# Why is the transmission of an unresolved tin array exp(−W/d) and not exp(−mean τ)?

**Question.** I am modelling absorption near 13.5 nm in a tin source plasma. My spectral band contains many lines that I cannot resolve, so I averaged their optical depth over the band and used $e^{-\bar\tau}$. A colleague treats the line positions as random and uses $e^{-W/d}$, where $d$ is the mean line spacing and $W$ the mean equivalent width of a single line. Her transmission comes out higher than mine. Where does her formula come from? I would like to see two separate derivations, and to know what each one assumes.

---

**Answer.** Your colleague's formula is the mean transmission of an array whose lines are placed independently and uniformly. Your formula averages the optical depth before taking the exponential, and that gives a lower transmission.

## Definitions

Let $x$ be wavelength. A line centred at $c$ has optical depth $\ell_s(x-c)\ge 0$ over the full path. The label $s$ stands for its strength and shape, drawn from one common distribution independently of all positions and of the other lines. The total optical depth and the transmission are

$$
\tau(x)=\sum_i \ell_{s_i}(x-c_i),\qquad T(x)=e^{-\tau(x)} .
$$

Angle brackets denote an average over all random quantities inside them. For one line, alone in the beam, define

$$
W_s=\int_{-\infty}^{\infty}\left(1-e^{-\ell_s(y)}\right)dy,\qquad
S_s=\int_{-\infty}^{\infty}\ell_s(y)\,dy,
$$

with means $W=\langle W_s\rangle$ and $S=\langle S_s\rangle$. Both are wavelengths. The mean number of lines per unit wavelength is $1/d$.

The plasma only absorbs: it adds no emitted or scattered light to the beam. The incident spectrum $g(x)$, normalised to $\int g\,dx=1$, does not depend on the line positions. The statistics are the same at every $x$, so $\langle T(x)\rangle$ is a constant $\bar T$, and the mean band transmission is $\int g(x)\langle T(x)\rangle\,dx=\bar T$. It is therefore enough to find $\bar T$ at one wavelength.

## Derivation 1: place N lines and multiply

Fix $x$ and centre on it a window of length $D=Nd$. Put $N$ lines into the window, each centre independent and uniform. The mean transmission factor of one line is

$$
\frac1D\int_{-D/2}^{D/2}\left\langle e^{-\ell_s(y)}\right\rangle dy
=1-\frac{W_D}{D},\qquad
W_D=\int_{-D/2}^{D/2}\left\langle 1-e^{-\ell_s(y)}\right\rangle dy .
$$

The total transmission is a product of $N$ independent factors, so its mean is the product of their means:

$$
\langle T\rangle_N=\left(1-\frac{W_D}{Nd}\right)^{N}.
$$

Now let $N\to\infty$ at fixed $d$. The window grows to cover the whole axis and $W_D\to W$. Since $\ln(1-z)/z\to-1$ as $z\to0$,

$$
\ln\langle T\rangle_N=N\ln\left(1-\frac{W_D}{Nd}\right)\to-\frac Wd,
\qquad\text{so}\qquad \boxed{\bar T=e^{-W/d}} .
$$

The same placement gives the mean optical depth. Each line contributes $D^{-1}\int\langle\ell_s\rangle\,dy$ on average, and there are $N=D/d$ of them, so $\bar\tau=S/d$ in the limit.

## Derivation 2: follow the light through the plasma

This route starts from the attenuation law along the path and never evaluates the product over lines.

Take a homogeneous slab and let $u$ be the fraction of its thickness already crossed. The optical depth up to that point is $u\,\tau(x)$, and the mean surviving fraction is

$$
F(u)=\left\langle e^{-u\tau}\right\rangle,\qquad F(0)=1,\qquad
\frac{dF}{du}=-\left\langle \tau\,e^{-u\tau}\right\rangle .
$$

To evaluate the right-hand side, divide the wavelength axis into cells of width $\delta$. Each cell holds one line with probability $\delta/d$ and otherwise none, independently of the other cells. At the end $\delta\to0$.

Write $\tau=\sum_j\tau_j$, where $\tau_j$ comes from cell $j$, and let $\tau^{(j)}=\tau-\tau_j$ be the contribution of all other cells. Let $y_j$ be the distance from the centre of cell $j$ to $x$, with its sign. Independence gives

$$
\left\langle\tau_j e^{-u\tau}\right\rangle
=\frac{\delta}{d}\left\langle \ell_s(y_j)\,e^{-u\ell_s(y_j)}\right\rangle
\left\langle e^{-u\tau^{(j)}}\right\rangle .
$$

The last factor differs from $F(u)$ by the absence of one cell:

$$
F(u)=\left\langle e^{-u\tau^{(j)}}\right\rangle
\left[1-\frac{\delta}{d}\left\langle1-e^{-u\ell_s(y_j)}\right\rangle\right].
$$

The bracket lies between $1-\delta/d$ and $1$, so it tends to 1 for every cell alike. Summing over the cells turns the sum into an integral:

$$
\frac{dF}{du}=-\frac{F(u)}{d}\int_{-\infty}^{\infty}
\left\langle \ell_s(y)\,e^{-u\ell_s(y)}\right\rangle dy .
$$

The integral is the derivative of the equivalent width built up so far,

$$
W(u)=\int_{-\infty}^{\infty}\left\langle1-e^{-u\ell_s(y)}\right\rangle dy,
\qquad W(0)=0,\qquad W(1)=W .
$$

Hence $d\ln F/du=-W'(u)/d$. Integrating from $u=0$ to $u=1$ gives

$$
\boxed{\bar T=F(1)=e^{-W/d}} .
$$

This route also shows where the smooth-opacity estimate goes wrong. The attenuation rate of the mean light is $W'(u)/d$. At entry it equals $S/d$, the value you used for the entire path. Deeper in, the factor $e^{-u\ell_s}$ reduces it, because the light at the line centres has already been depleted.

## Why the random-line value is higher

For $y>0$ one has $1-e^{-y}<y$. Integrated over an absorbing line, this gives $W<S$, and therefore

$$
e^{-W/d}>e^{-S/d}=e^{-\bar\tau}.
$$

The gaps are easiest to see with opaque rectangular lines of width $w$. Then $W=w$, and light passes at $x$ if no line covers $x$. The result $e^{-w/d}$ is the probability of such a gap. The mean optical depth of these lines is infinite, so the smooth formula predicts no transmission at all.

## Numbers for a model tin array

Take a band 0.27 nm wide centred at 13.5 nm, with an assumed mean number of 300 lines in it. The mean spacing is $d=$ 0.900 pm.

Let the lines be identical, with a profile set by thermal Doppler shifts alone. For ions of mass $M=$ 118.71 amu at an assumed temperature $k_BT_i=$ 30 eV, the Maxwell distribution of the velocity along the beam gives

$$
\ell(y)=\tau_0e^{-y^2/b^2},\qquad b=\lambda\sqrt{\frac{2k_BT_i}{Mc^2}} ,
$$

where $c$ is here the speed of light. This gives $b=$ 0.314 pm, evaluated at the band centre and used throughout the band. Expanding $1-e^{-\ell}$ in powers of $\ell$ and integrating term by term gives

$$
W=\sqrt\pi\,b\sum_{n=1}^{\infty}\frac{(-1)^{n+1}\tau_0^{\,n}}{n!\,\sqrt n},
\qquad S=\sqrt\pi\,b\,\tau_0 .
$$

The first term of the series for $W$ is $S$. For three assumed peak optical depths $\tau_0$ the model gives:

| $\tau_0$ | $\bar\tau=S/d$ | $W/d$ | $e^{-W/d}$ | $e^{-\bar\tau}$ |
|---|---|---|---|---|
| 0.5 | 0.310 | 0.262 | 0.770 | 0.734 |
| 5 | 3.10 | 0.987 | 0.373 | 0.0452 |
| 20 | 12.4 | 1.30 | 0.272 | 4.18 × 10⁻⁶ |

From the second row to the third, $\bar\tau$ grows by a factor of 4, but $W/d$ grows by a factor of 1.32. The optical depth added at the line centres acts on light that is already depleted there.

The inequality $e^{-W/d}>e^{-\bar\tau}$ is plotted here for the model array against the peak optical depth $\tau_0$, with the mean spacing fixed at $d=$ 0.900 pm and the Doppler width at $b=$ 0.314 pm. The two transmissions agree for weak lines. As $\tau_0$ grows, the smooth estimate drops to nearly zero, while the random-line value levels off into a slow decline.

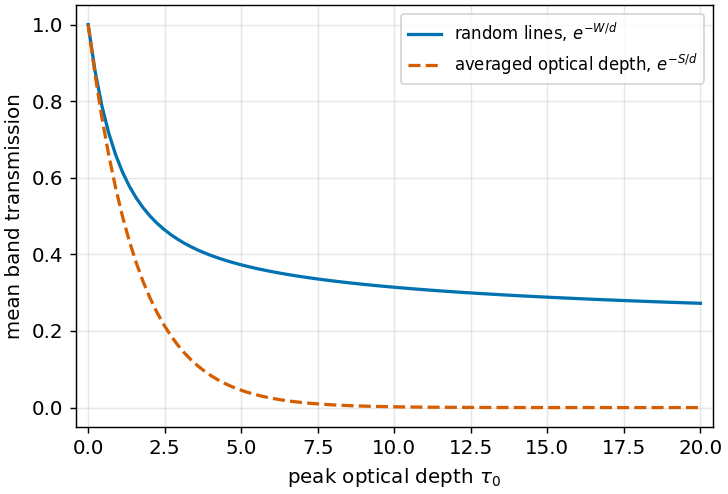

## Does one particular array follow the mean?

Your plasma has one set of line positions, while $\bar T$ is an average over many sets. The scatter between sets can be bounded.

Derivation 1 also works if each line contributes $\ell_s(x-c)+\ell_s(x'-c)$, the sum of its optical depths at two wavelengths. With $\Delta=x'-x$ and the identity

$$
1-e^{-p-q}=(1-e^{-p})+(1-e^{-q})-(1-e^{-p})(1-e^{-q}),
$$

it gives

$$
\langle T(x)T(x')\rangle=\bar T^2e^{C(\Delta)/d},\qquad
C(\Delta)=\int_{-\infty}^{\infty}\left\langle
\left(1-e^{-\ell_s(y)}\right)\left(1-e^{-\ell_s(y+\Delta)}\right)\right\rangle dy .
$$

Let $A$ be the transmission of one array averaged uniformly over a band of width $B$. Its variance satisfies

$$
\frac{\mathrm{Var}\,A}{\bar T^2}
=\frac1{B^2}\int_0^B\!\!\int_0^B\left(e^{C(x'-x)/d}-1\right)dx\,dx'
\le\frac1B\int_{-\infty}^{\infty}\left(e^{C(\Delta)/d}-1\right)d\Delta .
$$

Since $0\le C\le W$ and the exponential is convex, $e^{C/d}-1\le (C/W)(e^{W/d}-1)$. Also $\int C\,d\Delta=\langle W_s^2\rangle$. Therefore

$$
\frac{\mathrm{Var}\,A}{\bar T^2}\le
\left(e^{W/d}-1\right)\frac{\langle W_s^2\rangle}{W\,B} .
$$

For finite $\langle W_s^2\rangle$ the scatter vanishes as $B\to\infty$, so the band average of a single array converges in mean square to $e^{-W/d}$. In the second row of the table, the bound on the relative standard deviation is 7.4 %.

## What each route assumes

**Both routes** need the following:

- Line centres are independent of one another and uniformly distributed, with strengths and shapes independent of position.
- The optical depths of different lines add.
- The incident spectrum is independent of the line positions, and the plasma adds no light to the beam.

Independent placement matters. Opaque rectangular lines of width $w<d$ set at regular intervals $d$ do not overlap, so they transmit the fraction $1-w/d$. This is less than $e^{-w/d}$, although $W$ and $d$ are the same.

**Derivation 1** fixes the number of lines in a window and then lets the window and the number grow together. It requires a finite $W$. It makes no use of how the optical depth accumulates along the path, so the plasma may be inhomogeneous as long as each $\ell_s$ is the optical depth of the complete path.

**Derivation 2** lets the number of lines fluctuate, with independent occupation of small cells. It uses a finite $S$, which keeps the mean optical depth and the initial attenuation rate finite. Reading $u$ as a fraction of the thickness requires a homogeneous slab. For an inhomogeneous path, $u$ can instead be a factor that multiplies every optical depth. The algebra and the result at $u=1$ are then unchanged, but $F(u)$ no longer has to be the light level at a position inside the plasma.